# Electronegativity equalisation for an adsorbate on a metal

## Conventions and the result

A process-gas molecule that adsorbs on a metal can take electrons from the metal or give electrons to it. We calculate the number of electrons transferred, and the energy released, from the ionisation energy $I$ and electron affinity $A$ of the molecule and the work function $\Phi$ of the metal face.

The temperature is zero and the nuclei are fixed, so $I$ and $A$ are vertical values at the geometry of the neutral molecule. The zero of electron energy is an electron at rest in the vacuum just outside the face, which puts the Fermi level at $E_F=-\Phi$. The levels of the molecule are measured from the same zero.

Let $n$ be the number of electrons the molecule gains. Its charge is $-en$, where $e$ is the positive elementary charge, so an acceptor has $n>0$ and a donor has $n<0$. If $E_{\mathrm{mol}}(n)$ is the energy of the molecule, then

$$I=E_{\mathrm{mol}}(-1)-E_{\mathrm{mol}}(0),\qquad A=E_{\mathrm{mol}}(0)-E_{\mathrm{mol}}(1).$$

We take $I>A$ and define the electronegativity $X$, the hardness $\eta$ and the mismatch $D$, all of them energies:

$$X=\frac{I+A}{2},\qquad \eta=\frac{I-A}{2},\qquad D=X-\Phi. \tag{1}$$

The result to be derived is that, for a metal of zero hardness and for $|D|<2\eta$, the transfer and the energy change are

$$\boxed{\,n_0=\frac{X-\Phi}{2\eta},\qquad \Delta E_0=-\frac{(X-\Phi)^2}{4\eta}\,} \tag{2}$$

The stabilisation is the positive quantity $-\Delta E_0$. It is the charge-transfer part of the bond, before any Coulomb interaction between the partners and any covalent term are added.

The first derivation minimises a total energy and uses no orbitals. The second finds the occupation of a quantum level coupled to the metal and then obtains the energy by integrating that occupation.

## Derivation 1: minimising the total energy

### The energy of the molecule

Treat $n$ as continuous on $-1\le n\le1$, and take the energy to be the parabola through the cation, the neutral molecule and the anion. With the neutral molecule as reference, write $E_{\mathrm{mol}}(n)=an+bn^2$. The definitions of $I$ and $A$ require

$$-a+b=I,\qquad a+b=-A.$$

Subtracting these equations gives $a=-X$, and adding them gives $b=\eta$. Hence

$$E_{\mathrm{mol}}(n)=-Xn+\eta n^2. \tag{3}$$

Define the electronegativity of the charged molecule as the energy released per added electron, $-dE_{\mathrm{mol}}/dn=X-2\eta n$. It falls as the molecule fills, and the hardness sets how fast it falls.

### The energy of the metal

Let the initially neutral metal gain $m$ electrons. Each enters at the Fermi level, and the accumulated charge adds a quadratic cost:

$$E_{\mathrm{M}}(m)=-\Phi m+\eta_{\mathrm{M}}m^2. \tag{4}$$

Comparison with Eq. (3) shows that the work function is the electronegativity of the neutral metal. We take the metal hardness $\eta_{\mathrm{M}}$ to be electrostatic. A conductor of capacitance $C$ stores the energy $(em)^2/2C$, so $\eta_{\mathrm{M}}=e^2/2C$, which tends to zero as the capacitance grows without limit.

### The constrained minimum

With no interaction term between the partners, the total energy change is $E_{\mathrm{mol}}(n)+E_{\mathrm{M}}(m)$. Electrons are conserved, so $n+m=0$. Introduce a Lagrange multiplier $\mu$ and make $E_{\mathrm{mol}}+E_{\mathrm{M}}-\mu(n+m)$ stationary with respect to $n$ and $m$:

$$X-2\eta n=-\mu,\qquad \Phi-2\eta_{\mathrm{M}}m=-\mu. \tag{5}$$

The left sides are the electronegativities of the two charged partners. Equation (5) says that they are equal at equilibrium, and it identifies $\mu$ as the common chemical potential of the electrons. Setting $m=-n$ and solving gives

$$n=\frac{X-\Phi}{2(\eta+\eta_{\mathrm{M}})},\qquad -\mu=\frac{\eta_{\mathrm{M}}X+\eta\Phi}{\eta+\eta_{\mathrm{M}}}. \tag{6}$$

The common electronegativity is a weighted mean of $X$ and $\Phi$, and it lies closer to the value of the softer partner.

To find the energy, put $m=-n$ in the sum of Eqs. (3) and (4) and complete the square:

$$\begin{aligned}\Delta E(n)&=-Dn+(\eta+\eta_{\mathrm{M}})n^2\\&=(\eta+\eta_{\mathrm{M}})\left[n-\frac{D}{2(\eta+\eta_{\mathrm{M}})}\right]^2-\frac{D^2}{4(\eta+\eta_{\mathrm{M}})}.\end{aligned} \tag{7}$$

The squared term has a positive coefficient and vanishes at the transfer of Eq. (6). That transfer is therefore the minimum, and the last term is the energy change there.

### The limit of zero metal hardness

For $\eta_{\mathrm{M}}\to0$, Eq. (6) gives $\mu=-\Phi$: the metal keeps its Fermi level, and the molecule makes the whole adjustment. Equations (6) and (7) become

$$n_0=\frac{D}{2\eta},\qquad \Delta E_0=-\frac{D^2}{4\eta},$$

which is Eq. (2). The minimum lies inside the interval of the parabola when $|D|<2\eta$.

Moving $n_0$ electrons across the initial mismatch releases $Dn_0=D^2/2\eta$, and charging the molecule costs $\eta n_0^2=D^2/4\eta$. Half of the released energy is thus spent on charging, and the other half is the stabilisation.

## Derivation 2: a self-consistent level coupled to the metal

### The level and its parameters

Represent the molecule by one frontier orbital that can hold two electrons and holds one when the molecule is neutral. Its mean occupation is $1+n$. Electron repulsion is treated as a mean field, the same for both spins, which raises the level in proportion to the added charge:

$$\varepsilon(n)=\varepsilon_a+Un. \tag{8}$$

Here $\varepsilon_a$ is the level of the neutral molecule and $U$ is the shift per electron. We take the level to be the energy cost per electron of a small change in occupation, so that adding $dn$ costs $\varepsilon(n)\,dn$. Filling the orbital from the cation to the neutral molecule, and then on to the anion, gives

$$-I=\int_{-1}^{0}\varepsilon\,dn=\varepsilon_a-\frac U2,\qquad -A=\int_{0}^{1}\varepsilon\,dn=\varepsilon_a+\frac U2.$$

These two conditions fix both parameters:

$$\varepsilon_a=-X,\qquad U=I-A=2\eta. \tag{9}$$

The neutral level therefore lies below the Fermi level by $E_F-\varepsilon_a=D$.

### Broadening by the metal

Describe the metal by independent electron states of energy $\varepsilon_k$, filled up to a fixed $E_F$. They are orthogonal to the molecular orbital and couple to it through real matrix elements $V_k$. Let $H$ be the one-electron Hamiltonian and $G=(z-H)^{-1}$ its Green's function at $z=E+i0$, just above the real energy axis. With the index $a$ for the molecular orbital, the elements of $G$ obey

$$(z-\varepsilon)G_{aa}-\sum_kV_kG_{ka}=1,\qquad (z-\varepsilon_k)G_{ka}-V_kG_{aa}=0.$$

Solving the second equation for $G_{ka}$ and inserting it in the first gives

$$G_{aa}=\frac{1}{z-\varepsilon-\Sigma(z)},\qquad \Sigma(z)=\sum_k\frac{V_k^2}{z-\varepsilon_k}.$$

Now take the wide-band limit: the coupling strength $\Gamma=\pi\sum_kV_k^2\,\delta(E-\varepsilon_k)$ is independent of $E$, and the band edges recede symmetrically to infinity. The contributions to the real part of $\Sigma$ from above and below $E$ cancel, leaving $\Sigma=-i\Gamma$. The density of states on the molecule, per spin, is then

$$\rho(E)=-\frac1\pi\,\mathrm{Im}\,G_{aa}=\frac1\pi\,\frac{\Gamma}{(E-\varepsilon)^2+\Gamma^2}. \tag{10}$$

The sharp level has become a Lorentzian of half-width $\Gamma$ at half maximum.

### The self-consistent occupation

Fill this density of states up to the Fermi level for both spins:

$$1+n=2\int_{-\infty}^{E_F}\rho(E)\,dE=1+\frac2\pi\arctan\frac{E_F-\varepsilon}{\Gamma}.$$

The occupation depends on the level, and by Eqs. (8) and (9) the level depends on the occupation through $E_F-\varepsilon=D-2\eta n$. The transfer $n_\Gamma$ that satisfies both relations obeys

$$D=2\eta n_\Gamma+\Gamma\tan\frac{\pi n_\Gamma}{2}. \tag{11}$$

The right side rises monotonically from $-\infty$ to $+\infty$ as $n_\Gamma$ runs from $-1$ to $1$. There is consequently one solution for each $D$, and it has the sign of $D$.

Take $0<D<2\eta$. Both terms on the right of Eq. (11) are positive, so $n_\Gamma<D/2\eta<1$. Because the tangent increases with its argument,

$$0<\frac{D}{2\eta}-n_\Gamma=\frac{\Gamma}{2\eta}\tan\frac{\pi n_\Gamma}{2}<\frac{\Gamma}{2\eta}\tan\frac{\pi D}{4\eta}. \tag{12}$$

The upper bound vanishes with $\Gamma$, so $n_\Gamma\to D/2\eta$ for a narrow level. Equation (11) is unchanged when $D$ and $n_\Gamma$ both change sign, which extends the limit to $-2\eta<D<0$. This is the transfer of Eq. (2).

In the same limit $E_F-\varepsilon=D-2\eta n_\Gamma\to0$. The partly filled level is pinned at the Fermi level, which is the form that equalisation takes in this model.

### The energy from the occupation

Since the metal is a reservoir, the ground state minimises $\Omega=E_{\mathrm{tot}}-E_FN_{\mathrm{tot}}$, where $E_{\mathrm{tot}}$ and $N_{\mathrm{tot}}$ are the total energy and electron number. Let $E_b$ be the value of $\Omega$ for the coupled system minus its value for the separated, neutral partners.

Vary $\varepsilon_a$ at fixed $E_F$, $U$ and coupling. By Eq. (8), this parameter enters the energy through the term $\varepsilon_an$. The self-consistent state is stationary, so its own change contributes nothing at first order, and the Hellmann–Feynman theorem gives $\partial E_b/\partial\varepsilon_a=n_\Gamma$. With $D=E_F-\varepsilon_a$ this reads

$$\frac{\partial E_b}{\partial D}=-n_\Gamma. \tag{13}$$

At $D=0$ no net charge moves, and we define the binding there as the covalent term. The charge-transfer energy is the remainder, $\Delta E_\Gamma=E_b(D)-E_b(0)$. Integrate Eq. (13) by parts, using Eq. (11) for the mismatch as a function of the transfer:

$$\begin{aligned}\Delta E_\Gamma&=-\int_0^Dn_\Gamma(D')\,dD'\\&=-Dn_\Gamma+\int_0^{n_\Gamma}\left(2\eta n+\Gamma\tan\frac{\pi n}{2}\right)dn\\&=-Dn_\Gamma+\eta n_\Gamma^2-\frac{2\Gamma}{\pi}\ln\cos\frac{\pi n_\Gamma}{2}.\end{aligned} \tag{14}$$

For $|D|<2\eta$ the limiting transfer has a magnitude below one, so the logarithm stays finite and the last term vanishes as $\Gamma\to0$. What remains is

$$\Delta E_\Gamma\to-\frac{D^2}{2\eta}+\frac{D^2}{4\eta}=-\frac{D^2}{4\eta},$$

which is the energy of Eq. (2).

## Example: an oxidant and a donor on contact metals

Take a model oxidant gas with assumed values $I$ = 12 eV and $A$ = 0.5 eV, for which $X$ = 6.25 eV and $\eta$ = 5.75 eV. On a model contact metal with an assumed work function of 4.5 eV, the mismatch is 1.75 eV. By Eq. (2) the molecule gains 0.152 electrons and is stabilised by 0.133 eV.

For comparison, take a model donor precursor with assumed values $I$ = 6.5 eV and $A$ = 0.5 eV, so that $X$ = 3.50 eV and $\eta$ = 3 eV. The table applies Eq. (2) to both molecules. The Ag(100) work function is a compiled value (Patra, 2017), and the other work functions are assumed. Every transfer and energy in the table is a result for the model molecules.

| Surface | $\Phi$ (eV) | Oxidant $n_0$ | Oxidant $-\Delta E_0$ (eV) | Donor $n_0$ | Donor $-\Delta E_0$ (eV) |
|---|---|---|---|---|---|
| Model metal, low $\Phi$ | 4.0 | 0.196 | 0.220 | −0.0833 | 0.0208 |
| Ag(100) | 4.36 | 0.164 | 0.155 | −0.143 | 0.0616 |
| Model contact metal | 4.5 | 0.152 | 0.133 | −0.167 | 0.0833 |
| Model metal, high $\Phi$ | 5.5 | 0.0652 | 0.0245 | −0.333 | 0.333 |

Differentiating Eq. (2) gives $\partial\Delta E_0/\partial\Phi=n_0$. A higher work function therefore reduces the stabilisation of an acceptor and increases that of a donor. On a wafer that exposes two of these metals, the charge-transfer term favours the lower work function for the oxidant and the higher one for the donor.

The next table solves Eqs. (11) and (14) for the oxidant on the model contact metal, at four assumed half-widths.

| $\Gamma$ (eV) | $n_\Gamma$ | $-\Delta E_\Gamma$ (eV) | $E_F-\varepsilon$ (meV) |
|---|---|---|---|
| 1 | 0.1336 | 0.1170 | 213 |
| 0.3 | 0.1461 | 0.1279 | 70.1 |
| 0.1 | 0.1501 | 0.1313 | 24.0 |
| 0.01 | 0.1520 | 0.1330 | 2.43 |
| Limit $\Gamma\to0$ | 0.1522 | 0.1332 | 0 |

As the level narrows, it approaches the Fermi level, and the transfer and the stabilisation rise to the values of Eq. (2).

The narrow-level transfer follows the straight line of Eq. (2) up to a sharp corner at $D=2\eta$, where the orbital becomes full. The plot compares this limit with the solutions of Eq. (11) for $\Gamma$ = 0.1, 0.3 and 1 eV, as functions of $D/2\eta$ with the hardness held at the oxidant's 5.75 eV. A finite width lowers the transfer most near the corner, which it rounds off; the oxidant on the model contact metal lies far below it, at $D/2\eta$ = 0.152.

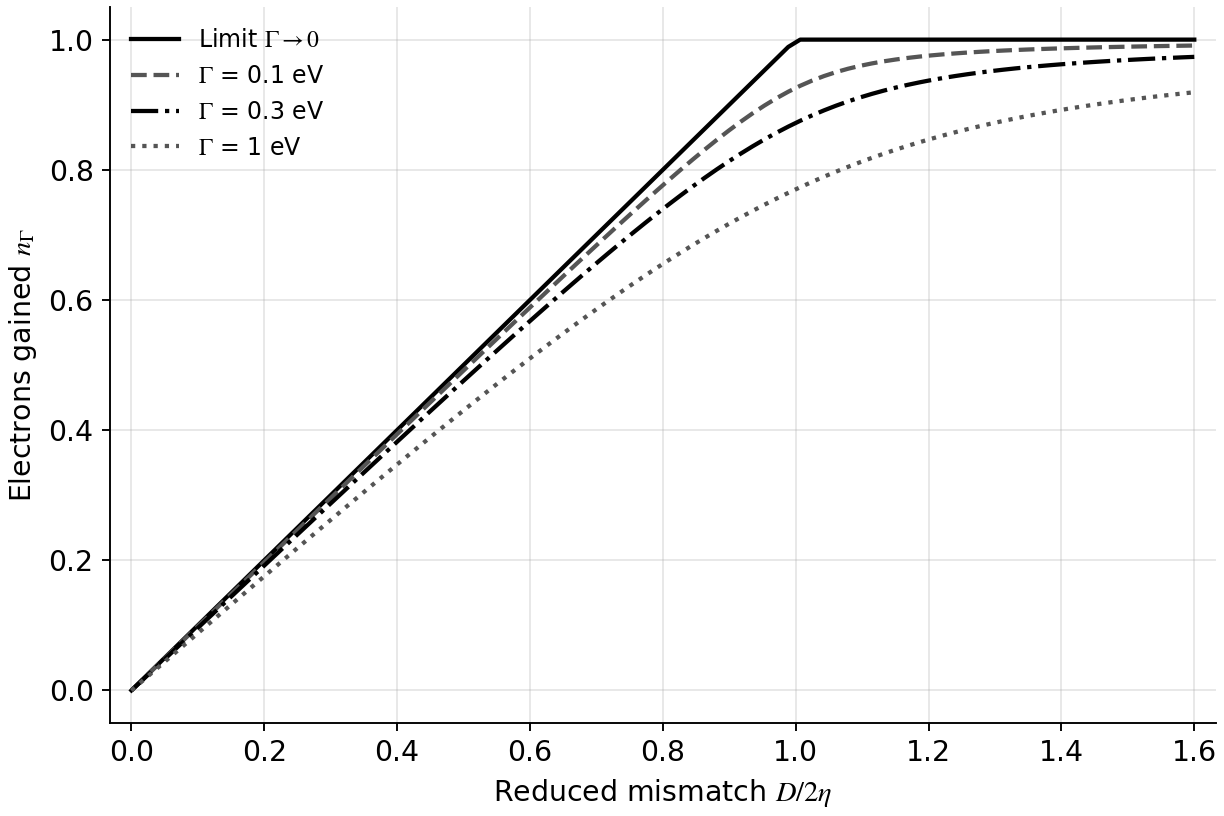

## What each route assumes

### Route 1

- **A parabolic energy.** The molecule's energy follows Eq. (3) between the integer charge states. Nothing is assumed about its orbitals or about how the electrons cross.
- **Additive energies.** The partners share electrons, and their total energy contains no interaction term.
- **Zero metal hardness.** By Eqs. (6) and (7), a finite hardness multiplies both results by $\eta/(\eta+\eta_{\mathrm{M}})$. An isolated metal sphere of radius $R$ has $C=4\pi\epsilon_0R$, with $\epsilon_0$ the vacuum permittivity. For an assumed radius of 5 nm, $\eta_{\mathrm{M}}$ is 0.144 eV and the factor for the oxidant is 0.976.
- **An interior minimum.** The condition $|D|<2\eta$ keeps the solution between the cation and the anion.

### Route 2

- **One half-filled orbital in a mean field.** The same level gives up and accepts electrons, it is the same for both spins, and it shifts linearly with the mean charge.
- **A wide-band reservoir.** The coupling is independent of energy, and the Fermi level is fixed. The fixed Fermi level takes the place of zero metal hardness.
- **A narrow level.** Equation (2) is the limit $\Gamma\to0$, and Eq. (12) bounds the change in transfer at finite width. The binding at zero mismatch is counted separately as the covalent term.
- **A partly filled level.** For $|D|\ge2\eta$, Eq. (11) drives $n_\Gamma$ to $+1$ or $-1$ as the level narrows. The orbital is then full or empty, which gives the same limit of validity as in Route 1.

### Premises common to both

Both routes treat a single molecule with fixed nuclei at zero temperature. Both also assign the charging cost to the mean charge, since integrating the linear level of Eq. (8) returns the parabola of Eq. (3). Their agreement therefore does not test that premise.

To see what the premise contributes, replace it by a statistical mixture of integer charge states of an uncoupled molecule. Let the anion have probability $p_a$ and the cation probability $p_c$, so that $n=p_a-p_c$. The energy change is

$$\Delta E_{\mathrm{mix}}=p_a(\Phi-A)+p_c(I-\Phi)=-Dn+\eta\,(p_a+p_c). \tag{15}$$

When $A<\Phi<I$, both charged states cost energy and the minimum lies at zero transfer. The oxidant on the model contact metal is such a case, with costs of 4 eV for the anion and 7.50 eV for the cation. Equation (15) exceeds $-Dn+\eta n^2$ by $\eta\,(p_a+p_c-n^2)$, which is $\eta$ times the variance of the electron number. The fractional transfer of Eq. (2) thus rests on leaving out this variance term, and the narrow-level limit of Route 2 is a limit within the mean-field model.

Both routes also leave out the Coulomb attraction between the charged molecule and the metal. To add it, treat the mean charge $-en$ as a point at a distance $d$ from a perfectly conducting plane. At a distance $s$ the image force has the magnitude $e^2n^2/(16\pi\epsilon_0s^2)$, and integrating it from infinity to $d$ gives the energy $-\eta_{\mathrm{im}}n^2$, with $\eta_{\mathrm{im}}=e^2/(16\pi\epsilon_0d)$. This term is quadratic in $n$, so it replaces $\eta$ in Eq. (2) by $\eta-\eta_{\mathrm{im}}$, provided that $|D|<2(\eta-\eta_{\mathrm{im}})$.

For an assumed distance of 0.2 nm, $\eta_{\mathrm{im}}$ is 1.80 eV. The transfer to the oxidant on the model contact metal then rises from 0.152 to 0.222 electrons, and its stabilisation rises from 0.133 eV to 0.194 eV.